# Why does a moiré overlay target magnify a displacement, and what is the gain of two cells with exchanged pitches?

I am trying to understand an image-based overlay target made of two line gratings, one above the other in two layers of a wafer. The top grating has a pitch of 400 nm and the bottom one a pitch of 440 nm. The microscope resolves neither grating, but it does resolve their moiré fringe. Next to this cell there is a second one with the two pitches exchanged.

If the top layer is misplaced by $d$, how far does each fringe move, and in which direction? Which pitch belongs in the numerator of the gain, and why should two cells built from the same two pitches have different gains? I would also like to see how the information gets through an objective that cannot see the gratings, and whether the gain divides every error of the measurement.

---

## Answer

With top pitch $P_1$ and bottom pitch $P_2$, a displacement $d$ of the top grating moves the fringe by $dP_2/(P_2-P_1)$. With the pitches exchanged, the fringe moves by $-dP_1/(P_2-P_1)$. The separation of the two fringes therefore changes by $d(P_1+P_2)/(P_2-P_1)$. To derive this, I follow the light through both gratings and the objective and then locate the fringe in the image.

### 1. Premises and conventions

**Geometry.** The lines run along $y$, and $x$ is measured across them. The pitches satisfy $0<P_1<P_2$. Cell A has $P_1$ on top and $P_2$ below; cell B has $P_2$ on top and $P_1$ below. The cells are neighbours along $y$. Each is treated as infinitely extended in $x$ and is imaged independently of the other.

In both cells the top grating has a symmetry axis at $x=a$ and the bottom grating has one at $x=b$. The overlay is

$$d=a-b,$$

positive when the top layer is displaced towards $+x$. Image positions are referred back to the wafer, so the magnification and inversion of the microscope are divided out.

**Light.** The field is scalar and monochromatic, with vacuum wavelength $\lambda$ and time dependence $e^{-i\omega t}$. A plane wave of unit amplitude falls on the top grating at normal incidence.

**Gratings.** Each grating is a thin screen that multiplies the field by a periodic, possibly complex, function. Between the screens lies a uniform lossless spacer of thickness $h$ and refractive index $n_s$, which the light crosses once, without multiple reflections. In cell A the two functions are

$$t_{\rm top}(x)=\sum_{m=-M}^{M}c_m\,e^{2\pi i m(x-a)/P_1},\qquad t_{\rm bot}(x)=\sum_{l}w_l\,e^{2\pi i l(x-b)/P_2}. \tag{1}$$

The top grating has a highest harmonic $M\ge1$. Each profile is even about its axis, so $c_{-m}=c_m$ and $w_{-l}=w_l$. Moving a layer does not change its profile, so the coefficients are independent of $a$ and $b$. Cell B has coefficients of its own with the same properties.

**Objective.** The objective is focused on the plane where the light leaves the stack. It passes unchanged every plane wave whose transverse spatial frequency obeys $|f|<f_c=\mathrm{NA}/\lambda$, where NA is the numerical aperture, and blocks the rest. The detector records the squared modulus of the resulting field.

**Resolution.** Define the difference frequency $F$ and the moiré period $\Lambda$ by

$$F=\frac1{P_1}-\frac1{P_2},\qquad \Lambda=\frac1F=\frac{P_1P_2}{P_2-P_1}. \tag{2}$$

I take "the moiré is resolved and the gratings are not" to mean

$$F<f_c<\frac1{P_2}-MF. \tag{3}$$

The upper bound implies $f_c<1/P_2<1/P_1$. Either grating by itself would therefore send nothing but its zeroth order through the objective and give a uniform image.

### 2. The field behind the two gratings

Start with cell A. Just below the top screen the field equals $t_{\rm top}(x)$, a sum of plane waves with transverse frequencies $m/P_1$. By the Helmholtz equation, a wave of transverse frequency $f$ has the longitudinal frequency $\sqrt{n_s^2/\lambda^2-f^2}$ in the spacer. Crossing the spacer multiplies it by

$$g(f)=\exp\!\left(2\pi i h\sqrt{n_s^2/\lambda^2-f^2}\right). \tag{4}$$

The root is taken positive for a propagating wave and positive imaginary for an evanescent one, which then decays towards the bottom grating. In both cases $g(-f)=g(f)$.

Multiplying each wave by its factor $g$, and the sum by $t_{\rm bot}(x)$, gives the exit field

$$U(x)=\sum_{m,l}B_{ml}\exp\!\left\{2\pi i\left[\frac{m(x-a)}{P_1}+\frac{l(x-b)}{P_2}\right]\right\},\qquad B_{ml}=c_m\,g(m/P_1)\,w_l. \tag{5}$$

The term $(m,l)$ is the wave diffracted into order $m$ by the top grating and then into order $l$ by the bottom grating. The rest of the derivation uses three properties of its amplitude:

1. $B_{ml}$ does not depend on $a$ or $b$.
2. $B_{-m,-l}=B_{ml}$, because $c$, $w$ and $g$ are all even.
3. $B_{ml}=0$ for $|m|>M$.

The same form covers a target viewed in reflection. Let $w_l$ be the coefficients of a reflecting bottom grating, and let the light return through the spacer and leave through the top screen. It is diffracted into order $m'$ on the way down and into order $m''$ on the way up. The two position factors combine into one with $m=m'+m''$, so the field is again the sum in (5), with

$$B_{ml}=\sum_{m'+m''=m}c_{m'}\,g\!\left(\frac{m'}{P_1}\right)w_l\,g\!\left(\frac{m'}{P_1}+\frac{l}{P_2}\right)c_{m''}.$$

These amplitudes contain neither $a$ nor $b$, are unchanged when all indices change sign, and vanish for $|m|>2M$. Everything below thus holds for this reflection model too, with $M$ replaced by $2M$, including in condition (3).

### 3. What the objective passes

The transverse frequency of the wave $(m,l)$ is

$$f_{ml}=\frac m{P_1}+\frac l{P_2}=mF+\frac{m+l}{P_2}, \tag{6}$$

where the second form follows from $1/P_1=F+1/P_2$. If $m+l\ne0$, then $|m+l|\ge1$, and the triangle inequality together with (3) gives

$$|f_{ml}|\ge\frac1{P_2}-MF>f_c.$$

All these waves are blocked. The remaining ones have $l=-m$ and frequency $mF$. They pass for $|m|\le K$, where $K$ is the largest integer not exceeding $M$ for which $KF<f_c$. The lower bound in (3) guarantees $K\ge1$.

Writing $\alpha_m=B_{m,-m}$, so that $\alpha_{-m}=\alpha_m$, the image field is

$$U_A(x)=\sum_{m=-K}^{K}\alpha_m\exp\!\left\{2\pi i m\left[\frac{x-a}{P_1}-\frac{x-b}{P_2}\right]\right\}. \tag{7}$$

This shows how the information gets through. The top grating puts the phase $-2\pi a/P_1$ on its first order, whose frequency is too high for the objective. The bottom grating subtracts $1/P_2$ from that frequency and adds the phase $2\pi b/P_2$. The doubly diffracted wave has the low frequency $F$, enters the objective, and carries the positions of both layers in its phase.

### 4. The fringe of cell A

The square bracket in (7) is linear in $x$ with slope $F=1/\Lambda$:

$$\frac{x-a}{P_1}-\frac{x-b}{P_2}=\frac x\Lambda-\left(\frac a{P_1}-\frac b{P_2}\right)=\frac{x-X_A}{\Lambda},$$

where

$$X_A=\Lambda\left(\frac a{P_1}-\frac b{P_2}\right)=\frac{aP_2-bP_1}{P_2-P_1}. \tag{8}$$

At $x=X_A$ the two gratings are in phase. Pairing the terms $m$ and $-m$ turns (7) into

$$U_A(x)=\alpha_0+2\sum_{m=1}^{K}\alpha_m\cos\frac{2\pi m(x-X_A)}{\Lambda}.$$

The layer positions enter this field through the single combination $x-X_A$. A displacement of either layer therefore translates the whole image without changing its shape.

The intensity $I_A=|U_A|^2$ has period $\Lambda$, is even about $X_A$, and contains harmonics up to twice the order $K$. It is a finite cosine series:

$$I_A(x)=I_0+V_A\cos\frac{2\pi(x-X_A)}{\Lambda}+\sum_{k=2}^{2{K}}I_k\cos\frac{2\pi k(x-X_A)}{\Lambda}. \tag{9}$$

To find the amplitude $V_A$ of the fundamental, multiply (7) by its complex conjugate and collect the terms whose indices differ by one. The coefficient of $e^{2\pi i(x-X_A)/\Lambda}$ is $\sum_{m=-K}^{K-1}\alpha_{m+1}\alpha_m^*$, and it equals $V_A/2$. Since $\alpha$ is even, the terms $m$ and $-m-1$ of this sum are complex conjugates. Hence

$$V_A=4\,\mathrm{Re}\sum_{m=0}^{K-1}\alpha_{m+1}\alpha_m^*. \tag{10}$$

As a further premise, this amplitude is nonzero in each cell and its sign is known. The sign decides whether the fundamental has a maximum or a minimum at $X_A$. The line profiles, the wavelength and the spacer affect $V_A$, but none of them appears in (8).

Now substitute $a=b+d$ in (8):

$$X_A=b+G_A\,d,\qquad G_A=\frac{P_2}{P_2-P_1}. \tag{11}$$

With the bottom layer fixed, the fringe moves in the same direction as the top grating and $G_A>1$ times as far. The factor can be read as $G_A=\Lambda/P_1$: a displacement $d$ is the fraction $d/P_1$ of a grating period, and the fringe moves by the same fraction of its own period. The pitch of the moving grating cancels against the factor $P_1$ in $\Lambda$, which leaves **the pitch of the stationary grating in the numerator**.

### 5. The exchanged cell and the differential gain

In cell B the field has the form (5) with $P_1$ and $P_2$ exchanged. Its frequencies are

$$f_{ml}=\frac m{P_2}+\frac l{P_1}=-mF+\frac{m+l}{P_1}.$$

For $m+l\ne0$ they obey $|f_{ml}|\ge1/P_1-MF>1/P_2-MF>f_c$. Condition (3) thus selects the waves with $l=-m$ in this cell as well. The bracket that replaces the one in (7) is

$$\frac{x-a}{P_2}-\frac{x-b}{P_1}=-\frac{x-X_B}{\Lambda},\qquad X_B=\Lambda\left(\frac b{P_1}-\frac a{P_2}\right)=\frac{bP_2-aP_1}{P_2-P_1}.$$

The overall minus sign drops out of the cosines. The intensity again has the form (9), with the same period $\Lambda$, the centre $X_B$, and an amplitude $V_B$ given by (10) with the coefficients of cell B. Substituting $a=b+d$ gives

$$X_B=b+G_B\,d,\qquad G_B=-\frac{P_1}{P_2-P_1}. \tag{12}$$

This fringe moves against the top layer. Subtracting (12) from (11) gives the signed separation of the two fringes:

$$\boxed{\,S=X_A-X_B=G\,d,\qquad G=G_A-G_B=\frac{P_1+P_2}{P_2-P_1}\,} \tag{13}$$

Under the premises above, (13) is linear in $d$ with no restriction on its size, because no expansion in $d$ was made. The position $b$ has cancelled, so the result is independent of where the target sits in the field of view. If the labels are chosen with $P_1>P_2$ instead, the two cells trade roles and $G$ changes sign.

The unequal magnitudes of $G_A$ and $G_B$ come from using the bottom layer as the reference. From (11) and (12), $G_A+G_B=1$, so $G_A=(1+G)/2$ and $G_B=(1-G)/2$. Since $b+d/2=(a+b)/2$,

$$X_A=\frac{a+b}{2}+\frac G2\,d,\qquad X_B=\frac{a+b}{2}-\frac G2\,d. \tag{14}$$

The fringes move by equal and opposite amounts about the midpoint of the two layers. When the bottom layer is held fixed, that midpoint itself moves by $d/2$, which adds to one fringe motion and subtracts from the other. When both layers move together, both fringes follow with gain one.

### 6. A check from periodicity

The gains can be checked without Fourier series. The premises here are that the gratings are periodic and that translating the whole stack translates its image by the same distance.

Displace the top layer by the particular amount $d=P_2-P_1$.

In cell A the top grating has period $P_1$, so this is the same as displacing it by $P_2$. The bottom grating has period $P_2$, so leaving it in place is also the same as displacing it by $P_2$. The new stack is the old one translated by $P_2$, and its image is translated by $P_2$.

In cell B the top grating has period $P_2$, so the step is the same as a displacement by $-P_1$. The bottom grating has period $P_1$ and is unchanged by a displacement of $-P_1$. The image is translated by $-P_1$.

The separation has changed by $P_1+P_2$. Dividing the three distances $P_2$, $-P_1$ and $P_1+P_2$ by the step $P_2-P_1$ reproduces (11), (12) and (13).

### 7. Reading the overlay from the image

For either cell, project the intensity on the moiré frequency over one period. By the orthogonality of the harmonics in (9), the constant term and all terms with $k\ge2$ drop out:

$$C=\frac1\Lambda\int_0^\Lambda I(x)\,e^{-2\pi i x/\Lambda}\,dx=\frac V2\,e^{-i\varphi},\qquad \varphi=\frac{2\pi X}{\Lambda}. \tag{15}$$

With the sign of $V$ known, $C$ fixes the fringe phase $\varphi$ modulo $2\pi$. Using (13) and (2), the phase difference between the cells is

$$\Delta\varphi=\varphi_A-\varphi_B=\frac{2\pi Gd}{\Lambda}=2\pi d\left(\frac1{P_1}+\frac1{P_2}\right)=\frac{2\pi d}{D},\qquad D=\frac{P_1P_2}{P_1+P_2}. \tag{16}$$

The estimate of the overlay is therefore

$$\hat d=\frac SG=\frac{D}{2\pi}\,\Delta\varphi. \tag{17}$$

Overlays that differ by $D$ give the same phase difference modulo $2\pi$. If $\Delta\varphi$ is taken between $-\pi$ and $\pi$, equation (17) returns the true overlay for $|d|<D/2$.

Comparing the expressions in (16) also gives $G=\Lambda/D$. As $P_2$ approaches $P_1$, the length $D$ tends to $P_1/2$ while $G$ and $\Lambda$ grow without bound. A larger gain thus comes with a proportionally longer fringe, and the phase change per unit overlay tends to the finite value $4\pi/P_1$.

### 8. Which errors the gain divides

**Displacements of the images.** Suppose the fringe positions are recorded with errors $\varepsilon_A$ and $\varepsilon_B$. The separation becomes $Gd+\varepsilon_A-\varepsilon_B$, so

$$\hat d-d=\frac{\varepsilon_A-\varepsilon_B}{G}. \tag{18}$$

A common error cancels, and a differential error is divided by the full gain.

**Displacements of the gratings.** Suppose instead that the top gratings of the two cells lie at $a+\delta_A$ and $a+\delta_B$. By (11) and (12), the separation changes by $G_A\delta_A-G_B\delta_B$. Dividing by $G$ gives

$$\hat d-d=\frac{P_2\,\delta_A+P_1\,\delta_B}{P_1+P_2}.$$

This is a weighted mean of the two placement errors. They are amplified along with the overlay, and the pitch difference cancels from the result.

**Detector noise.** Let each fringe be sampled at $N$ equally spaced points over one period, at phases $\theta_j=2\pi j/N$ with $j=0,\dots,N-1$. Take $N>2{K}+1$, so that no other harmonic of (9) aliases onto the fundamental. The integral (15) then equals the average of $I_je^{-i\theta_j}$ over the samples.

Add to each sample an independent error $\eta_j$ with zero mean and variance $\sigma^2$. This changes $C$ by $\delta C=N^{-1}\sum_j\eta_je^{-i\theta_j}$. To first order in the noise,

$$\delta\varphi=-\mathrm{Im}\,\frac{\delta C}{C}=\frac{2}{NV}\sum_{j=0}^{N-1}\eta_j\sin(\theta_j-\varphi).$$

The variances of independent terms add, and $\sum_j\sin^2(\theta_j-\varphi)=N/2$, so the phase has variance $2\sigma^2/(NV^2)$. With independent noise in the two cells, (17) gives the standard deviation

$$\sigma_d=\frac{D}{2\pi}\,\sigma\sqrt{\frac2N\left(\frac1{V_A^2}+\frac1{V_B^2}\right)}. \tag{19}$$

At fixed $N$, $\sigma$ and fringe amplitudes, this error is proportional to $D$ and therefore does not tend to zero when $P_2$ is brought towards $P_1$ to raise $G$.

### 9. Numerical illustration

Take your pitches, $P_1$ = 400 nm and $P_2$ = 440 nm. The moiré period is $\Lambda$ = 4400 nm and the differential gain is $G$ = 21. The phase difference repeats after $D$ = 209.5 nm of overlay, so the unambiguous range is ±104.8 nm.

For the optics I use the transmission model with assumed parameters: a wavelength of 500 nm, a numerical aperture of 0.6, and a spacer of thickness 100 nm and index 1.5. Every grating is assumed to have the amplitude transmission $\cos^4(\pi u/P)$, where $P$ is its pitch and $u$ the distance from its axis. Its Fourier coefficients are 0.375, 0.250 and 0.0625 for the zeroth, first and second orders, so $M$ = 2.

Condition (3) requires a numerical aperture between 0.114 and 0.909, which the assumed value satisfies. Of the 25 waves in (5), the five with $l=-m$ pass the objective, so $K$ = 2.

Let the bottom layer lie at $b$ = 30 nm and let the overlay be $d$ = 5 nm. In the table, the amplitudes $V$ belong to this model and are given in units of the incident intensity. The last row is a check that does not use (11) or (12): the aperture is applied to all the waves of (5), the integral (15) of the resulting intensity is evaluated numerically, and its phase is converted to a position.

| Quantity | Cell A | Cell B |
|---|---|---|
| Top pitch (nm) | 400 | 440 |
| Bottom pitch (nm) | 440 | 400 |
| Gain of the cell | 11 | -10 |
| Fringe amplitude $V$ from (10) | 0.0234 | 0.0279 |
| Fringe motion due to $d$ (nm) | 55.0 | -50.0 |
| Position from (11) and (12) (nm) | 85.0 | -20.0 |
| Position from the image phase (nm) | 85.0 | -20.0 |

By (18), an assumed differential error of 2 nm in the recorded fringe positions would change the inferred overlay by 0.095 nm. With an assumed 64 samples per fringe and an assumed noise of 0.0005 times the incident intensity per sample, (19) gives a standard deviation of 0.16 nm for this model.

Without these errors the two fringes are separated by $S$ = 105.0 nm, a phase difference of 0.150 rad. Dividing the separation by the differential gain of 21 returns the overlay of 5.0 nm.

The image intensity of each cell is plotted below over one moiré period, with the same pitches and optics, for $d=0$ and for an overlay of $d$ = 50 nm, chosen larger to make the motion easy to see. At $d=0$ both fringes peak at $x=b$. The overlay moves them without changing their shapes: the fringe of cell A by 550 nm in the direction of the top layer, and that of cell B by 500 nm against it.

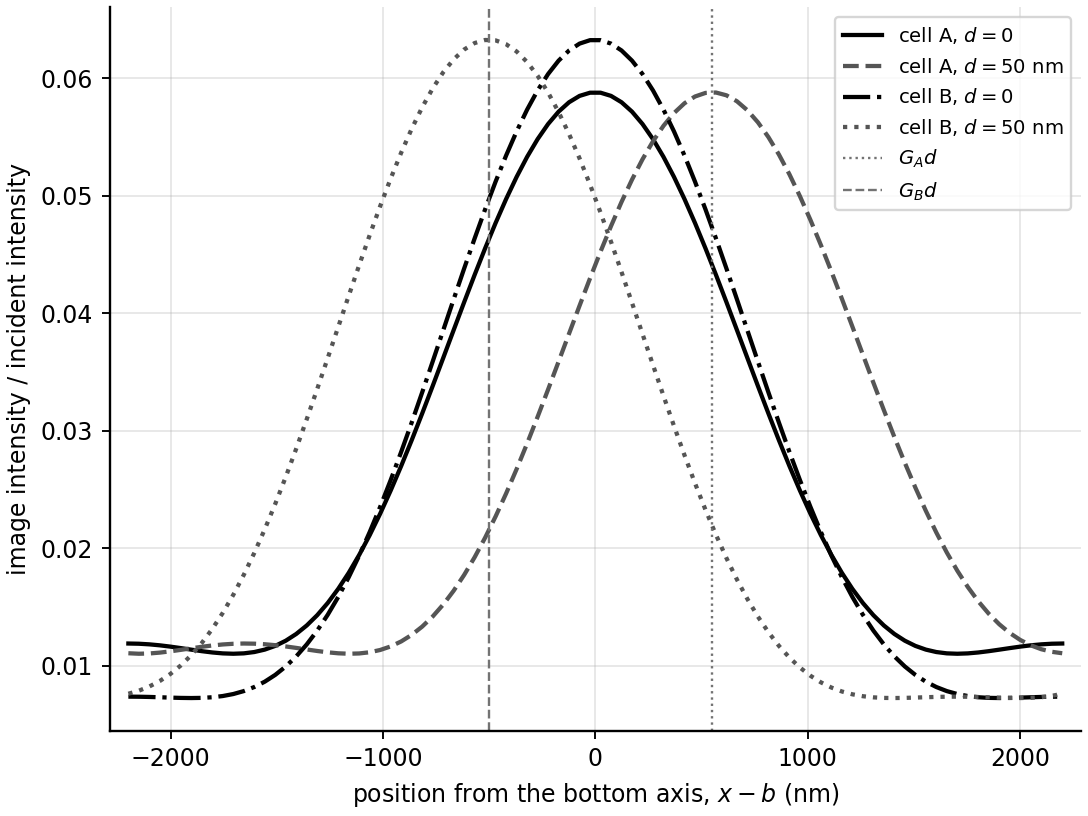

